# Surface Green's function and square-root terminator

## Statement

Independent electrons move on a semi-infinite chain of orthonormal orbitals $n=1,2,\dots$, with site energy $a$ and nearest-neighbour matrix element $b>0$. Put $z=E-a$. For complex $E$ outside the band $-2b\le z\le 2b$, the surface Green's function $g=\langle1|(E-H)^{-1}|1\rangle$ is the periodic continued fraction

$$g=\frac{1}{z-b^2g}=\frac{z-\sqrt{z^2-4b^2}}{2b^2}.\tag{1}$$

The root means $\sqrt{z-2b}\,\sqrt{z+2b}$ with principal values, so that $g\sim1/z$ at infinity. The surface density of states per spin is the semi-ellipse

$$\rho(E)=-\frac1\pi\operatorname{Im}g(E+i0)=\frac{\sqrt{4b^2-z^2}}{2\pi b^2},\qquad |z|\le2b.\tag{2}$$

A site joined to the chain by $b$ acquires the lead self-energy $\Sigma=b^2g$, the *square-root terminator*.

## Proof

Let $g_N$ belong to a chain of $N$ sites. Its first site couples to the end of a chain of $N-1$ sites, so block inversion gives

$$g_N=\frac1{z-b^2g_{N-1}},\qquad g_0=0.$$

Write $z=b(\lambda+1/\lambda)$. The two solutions for $\lambda$ have product 1, and $|\lambda|=1$ puts $z$ in the band. Outside the band we can therefore choose $|\lambda|<1$. Induction gives

$$g_N=\frac{\lambda}{b}\,\frac{1-\lambda^{2N}}{1-\lambda^{2N+2}}\;\longrightarrow\;\frac\lambda b\qquad(N\to\infty).$$

Solving the quadratic for the branch of $\lambda$ that vanishes at infinity yields (1), and the term $b^2g_{N-1}$ tends to $\Sigma$. Just above the band on the complex plane the root equals $i\sqrt{4b^2-z^2}$, which yields (2).

## Two-site model of chemisorption

In the Newns–Anderson model without electron repulsion, an adatom level $\varepsilon$ couples to site 1 by $V$. The terminator replaces all sites $n\ge2$, leaving

$$H_{\rm eff}(E)=\begin{pmatrix}\varepsilon&V\\V&a+\Sigma(E)\end{pmatrix}.$$

With $d=(\varepsilon-a)/b$ and $v=V/b$, the adatom element of $(E-H_{\rm eff})^{-1}$ is

$$G=\frac1{E-\varepsilon-V^2g}=\frac{\lambda}{b\,[1-d\lambda-(v^2-1)\lambda^2]}.$$

For $d=0$ and $v=1$ the adatom is one more chain site, and $G=\lambda/b=g$: the two-site model returns the general statement (1).

Bound states are the poles of $G$ with real $\lambda$ and $|\lambda|<1$:

$$\frac1{\lambda_\pm}=\frac{d\pm\sqrt{d^2+4(v^2-1)}}2,\qquad E_\pm=a+b\left(\lambda_\pm+\frac1{\lambda_\pm}\right).\tag{3}$$

Their weights on the adatom are the residues in $E$,

$$w_\pm=\frac{1-\lambda_\pm^2}{1+(v^2-1)\lambda_\pm^2}.$$

Inside the band $\operatorname{Re}g=z/2b^2$, so the adatom density is

$$\rho_{\rm ad}=\frac{V^2\rho}{(E-\varepsilon-V^2z/2b^2)^2+(\pi V^2\rho)^2}.$$

## Numbers

Model hydrogen on a nickel contact with the assumed parameters $b$ = 1 eV, $V$ = 3 eV and $\varepsilon-a$ = −2 eV. Measure energies from the vacuum level and assume the band centre at the Fermi level, $a=-\Phi$, with the work function $\Phi$ = 5.02 eV of polycrystalline nickel (compiled value, Tran 2019). The results are the model's.

Here $\lambda_-$ = −0.250 and $\lambda_+$ = 0.500, so both states are bound. The table compares (3) with the lowest and highest eigenvalues for the adatom on $N$ sites; $N=1$ amounts to setting $\Sigma=0$.

| Substrate | Lower level (eV) | Upper level (eV) |
|---|---|---|
| $N=1$ | -9.182 | -2.858 |
| $N=2$ | -9.265 | -2.582 |
| $N=4$ | -9.270 | -2.523 |
| $N=20$ | -9.270 | -2.520 |
| One site with terminator | -9.270 | -2.520 |

The bound states carry $w_-$ = 0.625 and $w_+$ = 0.250. Integrating $\rho_{\rm ad}$ over the band gives the remaining 0.125, so the three weights sum to 1.

The adatom self-energy $V^2g(E+i0)$ is plotted against $E$ for $b$ = 1 eV, $V$ = 3 eV and $\varepsilon-a$ = −2 eV: across the band, from -7.02 to -3.02 eV, its real part is linear and minus its imaginary part is the semi-ellipse $\pi V^2\rho$. Outside the band the imaginary part vanishes, and the line $E-\varepsilon$ meets the real part at the bound states $E_-$ = -9.270 eV and $E_+$ = -2.520 eV. The third crossing lies inside the band, where the imaginary part is large, and gives no bound state.

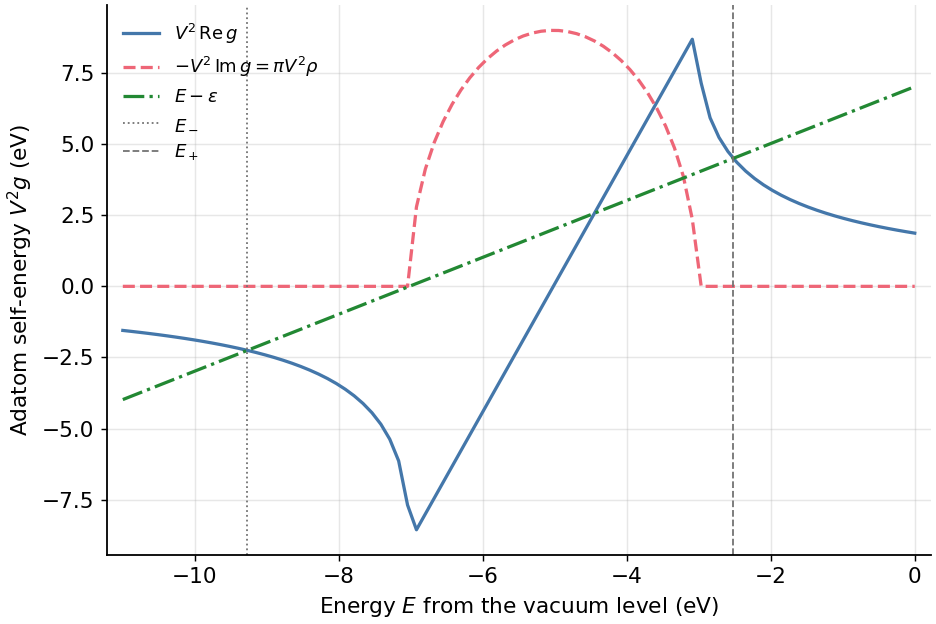

